A particle sits in the potential $\lambda x^4$, and its state is taken to be a Gaussian, $\psi\propto e^{-ax^2/2}$. The exponent $a$ sets the width: the larger $a$, the narrower the state. For the yellow curves below, $a$ was fixed once and kept while the potential was made stronger, but its value is not printed. It can be recovered from the energy plot, using a method that works for any frozen state when the quantity on the horizontal axis multiplies one part of its energy.

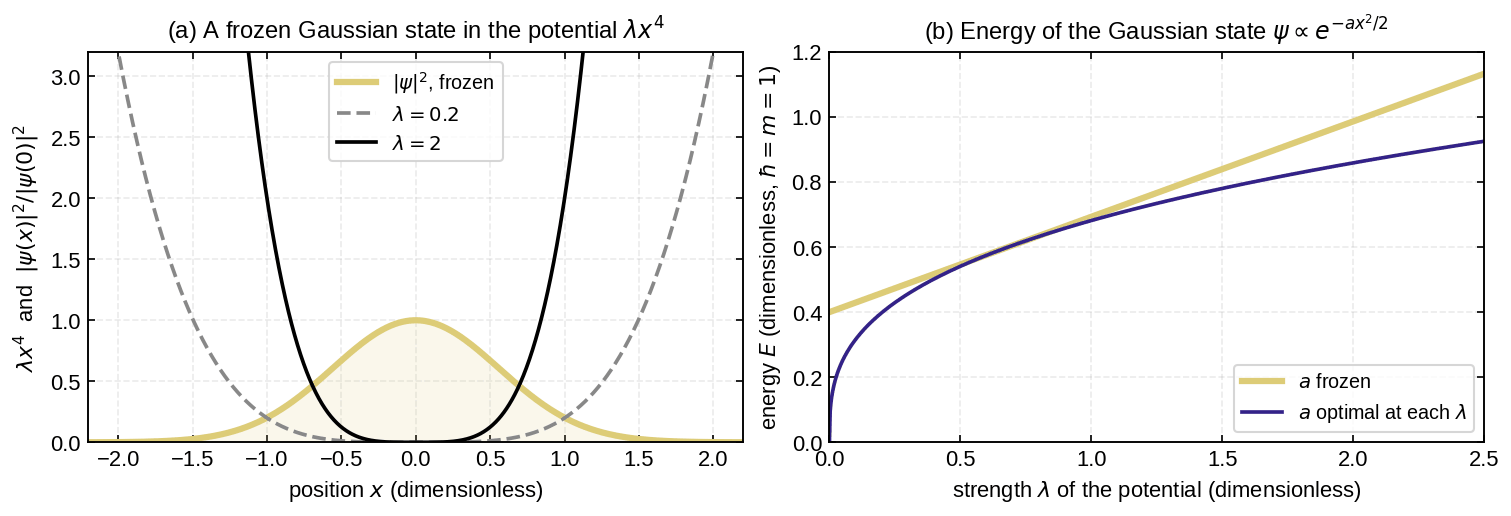

**Step 1: Read the intercept.** In panel (b), follow the yellow line to the left edge. At $\lambda=0$ there is no potential, so all the energy there is kinetic. For this Gaussian the kinetic energy is $a/4$ (in units with $\hbar=m=1$). Multiply the height you read by four and keep the result.

**Step 2: Read the slope.** The yellow graph is straight because the state never changes: each unit of $\lambda$ adds the same amount, the average $\langle x^4\rangle$ in that state. The line passes through about 0.545 at $\lambda=0.5$ and 1.13 at $\lambda=2.5$, so

$$\langle x^4\rangle\approx\frac{1.13-0.545}{2.0}\approx0.29 .$$

A Gaussian has $\langle x^4\rangle=3/(4a^2)$, which gives $a\approx\sqrt{0.75/0.29}\approx1.6$. Compare this with your number from step 1. The intercept measured how strongly the state is curved, the slope how far it spreads. A single $a$ has to satisfy both.

**Step 3: Check against the state itself.** In panel (a), the yellow hump has height $e^{-a}$ at $x=1$. The dashed potential cuts it almost exactly there, and at $x=1$ that potential equals its own strength, 0.2. Hence $a\approx\ln 5\approx1.6$, this time without using any energy.

**Step 4: Use the point of contact.** Back in panel (b), the dark blue curve gives the lowest energy any Gaussian can reach at each $\lambda$. The yellow line can touch it but never go below it. They touch where the frozen exponent happens to be the best one, which requires $a^3=6\lambda$.

How well does this fix $a$? By eye, the two lines merge from roughly $\lambda=0.5$ to $0.9$, which allows anything from $a\approx1.4$ to $1.8$. Curves that touch separate only quadratically, so a contact point is always hard to locate. It is better to run the step backwards: $a=1.6$ puts the contact at $\lambda=1.6^3/6\approx0.68$, more sharply than the eye can.

**Step 5: Read a parameter that moves.** Along the blue curve $a$ changes from point to point, yet the intercept method still works if you apply it to the tangent, because here $a$ is always the best one. At the best $a$, a small change of width costs no energy to first order. The local slope is therefore still $\langle x^4\rangle$, as if the state were frozen there. Extending the tangent back to $\lambda=0$ removes the potential energy and leaves the kinetic part.

Try it at $\lambda=2$, where the blue curve stands at about 0.86. Between $\lambda=1.5$ and $2.5$ it rises from about 0.78 to 0.925, a slope of about 0.145. The tangent then meets the energy axis at

$$0.86-2\times0.145=0.57,$$

so $a\approx4\times0.57\approx2.3$. The best Gaussian at this strength is narrower than the frozen one, by a factor $\sqrt{1.6/2.3}\approx0.83$ in width.

Now slide the tangent along the blue curve in your mind. As the curve flattens to the right, the intercept climbs: the state is being squeezed, and its kinetic energy grows. The bending of the blue curve is the record of that squeezing, while the straight yellow line shows what the energy does without it.

These values of $a$ describe the best *Gaussian*. The true ground state in $\lambda x^4$ has a different shape and a somewhat lower energy. The tangent construction would hold for its energy curve too, with the intercept again giving the kinetic energy, but the last conversion, from kinetic energy to $a$, belongs to the Gaussian alone.